Dear colleague,

A cell with variable retention time can pass every read of a test and still be a cell that spends part of its life leaky. The chance of this escape follows from two mean dwell times and the spacing of the reads. For $n$ reads spaced by $D$ it is

$$P_n=p\left[p+(1-p)\,e^{-D/t_c}\right]^{n-1},\qquad p=\frac{t_g}{t_g+t_b},\qquad \frac1{t_c}=\frac1{t_g}+\frac1{t_b}.$$

Here $t_g$ and $t_b$ are the mean dwell times in the good and the leaky state. The derivation below starts from four premises.

## Premises

1. **Two states.** At each instant the cell is either good (G) or leaky (B). A cell that stays good throughout a test passes it, and a cell that stays leaky throughout fails it.
2. **Memoryless switching.** The dwell times are independent and exponentially distributed, with means $t_g$ in G and $t_b$ in B. Temperature, data pattern and bias are held fixed, so both means are constant, and testing does not influence the switching.
3. **Stationary start.** The first test begins at a time unrelated to the switching of the cell, which has long been running under the same conditions. The state probabilities at that time are therefore the stationary ones.
4. **Short tests.** Test $k$ reports the state at the single instant $t_k=t_1+(k-1)D$, with $k=1,\dots,n$. I relax this premise in step 5.

"Escape" means that all $n$ tests report G.

## Step 1: the rate equation and the stationary probability

Let $g(t)$ be the probability that the cell is good at time $t$. An exponential dwell time of mean $t_g$ ends within the next short interval $dt$ with probability $dt/t_g+O(dt^2)$, however long the dwell has already lasted. The same holds for B with $t_b$. Two or more switches within $dt$ have a probability of order $dt^2$. Hence

$$g(t+dt)=g(t)\left(1-\frac{dt}{t_g}\right)+\bigl[1-g(t)\bigr]\frac{dt}{t_b}+O(dt^2).$$

Subtracting $g(t)$, dividing by $dt$ and letting $dt\to0$ gives

$$\frac{dg}{dt}=-\frac{g}{t_g}+\frac{1-g}{t_b}=\frac1{t_b}-\frac{g}{t_c},\qquad \frac1{t_c}=\frac1{t_g}+\frac1{t_b}.$$

The stationary value makes the right-hand side vanish:

$$p=\frac{t_c}{t_b}=\frac{t_g}{t_g+t_b}.$$

By premise 3, this is the probability that the first test reports G.

## Step 2: from one good report to the next

Since $1/t_b=p/t_c$, the rate equation can be written as

$$\frac{d}{dt}(g-p)=-\frac{g-p}{t_c},$$

and its solution, with time counted from the initial value $g(0)$, is

$$g(t)=p+\bigl[g(0)-p\bigr]e^{-t/t_c}.$$

A test that reports G tells us that the cell is good at that instant. We therefore restart the equation with $g(0)=1$. The probability that the cell is good again after the spacing $D$ is

$$r=p+(1-p)\,e^{-D/t_c}.$$

This $r$ includes histories in which the cell turned leaky and recovered between the two instants. The probability of staying good throughout the spacing is $e^{-D/t_g}$. Staying good throughout implies being good at the end, so $r\ge e^{-D/t_g}$.

## Step 3: chaining the tests

Write $G_k$ for the event that test $k$ reports G. The product rule for conditional probabilities gives

$$P_n=\Pr(G_1)\prod_{k=2}^{n}\Pr(G_k\mid G_1,\dots,G_{k-1}).$$

Once the cell is known to be good at $t_{k-1}$, its remaining dwell time is exponential with mean $t_g$, whatever happened earlier. The later dwell times are independent of the past as well. The reports before test $k-1$ therefore add no information about test $k$, and

$$\Pr(G_k\mid G_1,\dots,G_{k-1})=\Pr(G_k\mid G_{k-1})=r.$$

With $\Pr(G_1)=p$ and $n-1$ equal factors $r$, we obtain

$$\boxed{P_n=p\,r^{\,n-1}=p\left[p+(1-p)\,e^{-D/t_c}\right]^{n-1}}$$

The first test catches the cell with probability $1-p$. The other $n-1$ tests together add

$$p-P_n=p\left(1-r^{\,n-1}\right)$$

to the probability of catching it.

## Step 4: what the spacing does

For $n\ge2$ and finite $D$, the derivative with respect to the spacing is negative:

$$\frac{\partial P_n}{\partial D}=-\frac{(n-1)\,p\,(1-p)}{t_c}\,r^{\,n-2}e^{-D/t_c}<0.$$

Wider spacing thus lowers the escape probability, between two limits:

- For $D\to0$, $r\to1$ and $P_n\to p$. All tests then see the same state, and $n$ tests catch no more than one.
- For $D\to\infty$, $r\to p$ and $P_n\to p^n$. The tests then act as independent draws.

For small $D$ we need the combination

$$\frac{1-p}{t_c}=\frac{t_b}{t_g+t_b}\cdot\frac{t_g+t_b}{t_g t_b}=\frac1{t_g}.$$

Inserting it into the derivative at $D=0$ gives the expansion

$$P_n=p\left[1-(n-1)\frac{D}{t_g}+O(D^2)\right].$$

To first order, the relative gain from the repeated tests is their total time span $(n-1)D$ divided by the mean good dwell time.

## Step 5: tests that fill the spacing

In back-to-back reads the retention pause occupies the time between reads, so the state may change during a test. Let test $k$ now last from $t_k$ to $t_k+w$, with $0<w\le D$. Premises 1 to 3 stay in force. If the state changes within a test, I allow either verdict. Call the escape probability under these weaker assumptions $Q_n$.

**Lower bound.** If the cell is good at $t_1$ and stays good until the end of the last test, it passes all tests. The time to be survived is $(n-1)D+w$, so

$$Q_n\ge p\,\exp\!\left[-\frac{(n-1)D+w}{t_g}\right].$$

**Upper bound.** If the cell is leaky at $t_1$ and stays leaky for the time $w$, it fails the first test. This has probability $(1-p)e^{-w/t_b}$, so

$$Q_n\le 1-(1-p)\,e^{-w/t_b}.$$

The boxed formula lies between these bounds. It exceeds the lower one because $r\ge e^{-D/t_g}$ and $w>0$. It stays below the upper one because $P_n\le p<1-(1-p)e^{-w/t_b}$.

## Your wafer test: 5 back-to-back reads

The mean good dwell time is $t_g=$ 100 s. For the model cell I take an assumed mean leaky dwell time $t_b=$ 25 s and an assumed read spacing $D=$ 0.1 s. The numbers below belong to this model cell.

The stationary good probability and the correlation time are

- $p=t_g/(t_g+t_b)=$ 0.800,
- $t_c=t_g t_b/(t_g+t_b)=$ 20.0 s.

The probability of turning from a good report to a leaky one at the next read is $1-r=(1-p)(1-e^{-D/t_c})=$ 9.98 × 10⁻⁴. The escape probability is then

$P_5=p\,r^4=$ 0.7968.

The first read catches the cell with probability 0.200. The four further reads together add 0.00319. Treating the five reads as independent would give $p^5=$ 0.328, which understates the escape probability by a factor of 2.43.

If each retention pause fills the whole spacing, $w=D$, the bounds of step 5 give an escape probability between 0.7960 and 0.8008, whatever verdict a test returns when the state changes during it. The independent-read value lies below this range. For this model cell, the four repeats bring little because all five reads fall within a small fraction of one correlation time: the span from first to last is $4D/t_c=$ 0.0200.

The plot below shows the escape probability $P_5$ against the read spacing $D$, with $t_g=$ 100 s and $t_b=$ 25 s held fixed. At the spacing of the model cell the curve still lies almost on the single-read value $p$. It comes close to the independent-read value $p^5$ only when the spacing reaches several correlation times, with $t_c=$ 20 s.

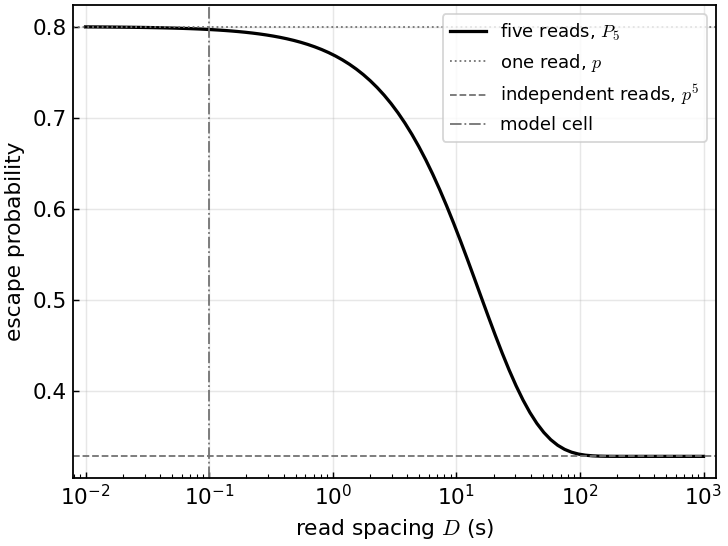

